\paragraph{On the two laws.}
Let electrons and holes share one local ionisation coefficient at field magnitude $F$,
\begin{equation}
\alpha(F)=\alpha_0\,e^{-(b/F)^m},\qquad
b=\left\{\begin{array}{ll}
E_i/(q\lambda), & m=1\ \mbox{(ballistic)},\\
\sqrt{3E_iE_r}/(q\lambda), & m=2\ \mbox{(diffusive)}.
\end{array}\right.
\end{equation}
Here $q$ is the elementary charge, and each law is taken in turn to hold at all fields. Fix the prefactor $\alpha_0$, mean free path $\lambda$, phonon energy $E_r$ and ratio $E_i/E_g$ of threshold to gap. Then $b\propto E_g^{1/m}$.

\paragraph{On the step from $b$ to the critical field.}
In a uniformly doped, one-sided abrupt junction without punch-through, the depletion approximation gives $F=F_cx/W$ at breakdown, with $x$ measured from the depletion edge and $W$ the depleted width. With $y=x/W$ and $u=(b/F_c)^m$, the breakdown condition $\int_0^W\alpha\,dx=1$ becomes
\begin{equation}\label{eq:breakdown}
\alpha_0We^{-u}\eta=1,\qquad
\eta=\int_0^1e^{-u(y^{-m}-1)}\,dy=\frac{e^u}{m}\,\mathrm{E}_{1+1/m}(u),
\end{equation}
where $\mathrm{E}_n$ is the generalised exponential integral. The assumption enters here: \emph{if $W$ is the same in both materials}, so is $u$. Then $F_c=bu^{-1/m}$ scales as $E_g$ in the ballistic limit and as $E_g^{1/2}$ in the diffusive limit.

\paragraph{On equal doping.}
For ionised donor density $N$ and permittivity $\varepsilon$, Gauss's law gives $W=\varepsilon F_c/(qN)$, so the width changes with the critical field. With $z=F/b$ and $f=F_c/b$, the breakdown condition reads
\begin{equation}\label{eq:doping}
K\int_0^f e^{-z^{-m}}dz=1,\qquad K=\frac{\alpha_0\varepsilon b}{qN}.
\end{equation}
Differentiation gives $d\ln K+Kfe^{-u}\,d\ln f=0$. Since $Kf=\alpha_0W$, Eq.~(\ref{eq:breakdown}) turns this into
\begin{equation}\label{eq:slope}
d\ln F_c=d\ln b-\eta\,d\ln K,\qquad
\left.\frac{\partial\ln F_c}{\partial\ln E_g}\right|_{\varepsilon,N}=\frac{1-\eta}{m}.
\end{equation}
Because $y^{-m}-1\ge m(1-y)$, we have $0<\eta<\min[1,1/(mu)]$. The exponent therefore lies below $1/m$ and approaches it as $u\to\infty$. Within these laws, a steeper trend at fixed $\varepsilon$ and $N$ requires $\alpha_0$, $\lambda$, $E_r$ or $E_i/E_g$ to vary with the gap: a change in scattering or band structure.

\paragraph{On the first correction.}
Let primes mark the second material, and put $r=E_g'/E_g$. Integrating Eq.~(\ref{eq:slope}) with $\eta$ held at its value in the first material gives, to first order in $\ln(K'/K)$,
\begin{equation}\label{eq:first}
\frac{F_c'}{F_c}\simeq r^{1/m}\left(\frac{K'}{K}\right)^{-\eta},\qquad
\frac{K'}{K}=\frac{\varepsilon'}{\varepsilon}\,r^{1/m}.
\end{equation}

\paragraph{On its size from GaAs to GaN.}
Compiled room-temperature gaps are 1.42 eV for GaAs and 3.44 eV for GaN (Wing 2021). The relative permittivities are 12.87 (Rakita 2019) and, along $c$, 10.4 (Ioffe Institute). Take $N=10^{16}\,\mathrm{cm}^{-3}$. For both materials assume $\alpha_0=100\,\mu\mathrm{m}^{-1}$, $\lambda=5$ nm, $E_i/E_g=1.5$ and $E_r=36.3$ meV, the last from the compiled GaAs longitudinal optical wavenumber 293 cm$^{-1}$ (Han 2011). The following results belong to this model.

\begin{center}
\begin{tabular}{lcc}
 & ballistic & diffusive\\
\hline
$u$, GaAs parameters & 4.63 & 3.61\\
$\eta$, GaAs parameters & 0.157 & 0.102\\
exponent $(1-\eta)/m$ & 0.843 & 0.449\\
$K'/K$ & 1.96 & 1.26\\
$F_c'/F_c$, equal width & 2.42 & 1.56\\
$F_c'/F_c$, Eq.~(\ref{eq:first}) & 2.18 & 1.52\\
$F_c'/F_c$, roots of Eq.~(\ref{eq:doping}) & 2.19 & 1.52\\
\hline
\end{tabular}
\end{center}

The smaller permittivity of GaN offsets part of the rise in $b$, but $K'/K$ exceeds unity in both limits. The first correction thus lowers the ballistic ratio by 10.0\% and the diffusive ratio by 2.3\%. Solving Eq.~(\ref{eq:doping}) numerically for each material gives reductions of 9.6\% and 2.3\%.

At wide gaps the equal-doping curves fall below the equal-width power laws $r^{1/m}$, much further in the ballistic limit than in the diffusive one. They show $F_c'/F_c$ from the roots of Eq.~(\ref{eq:doping}) as $E_g'$ is varied, with GaAs as the first material, $N=10^{16}\,\mathrm{cm}^{-3}$, the second relative permittivity held at the GaN value 10.4, and the assumed parameters unchanged. Each crosses its power law where $K'/K=1$, at $E_g'=1.76$ eV (ballistic) and 2.17 eV (diffusive), where the smaller permittivity exactly offsets the rise in $b$.

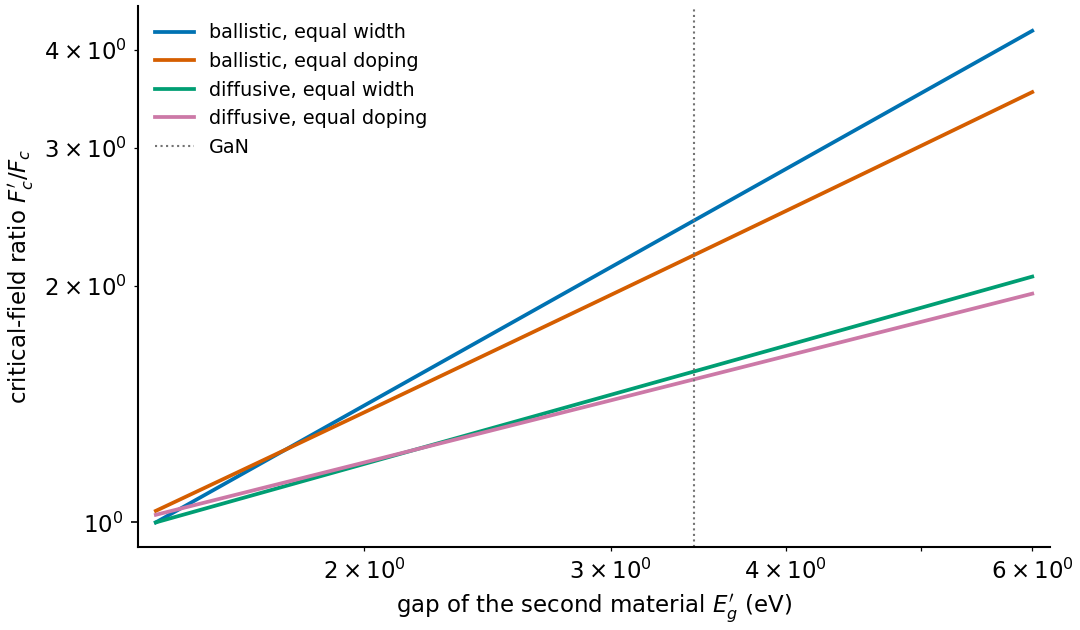

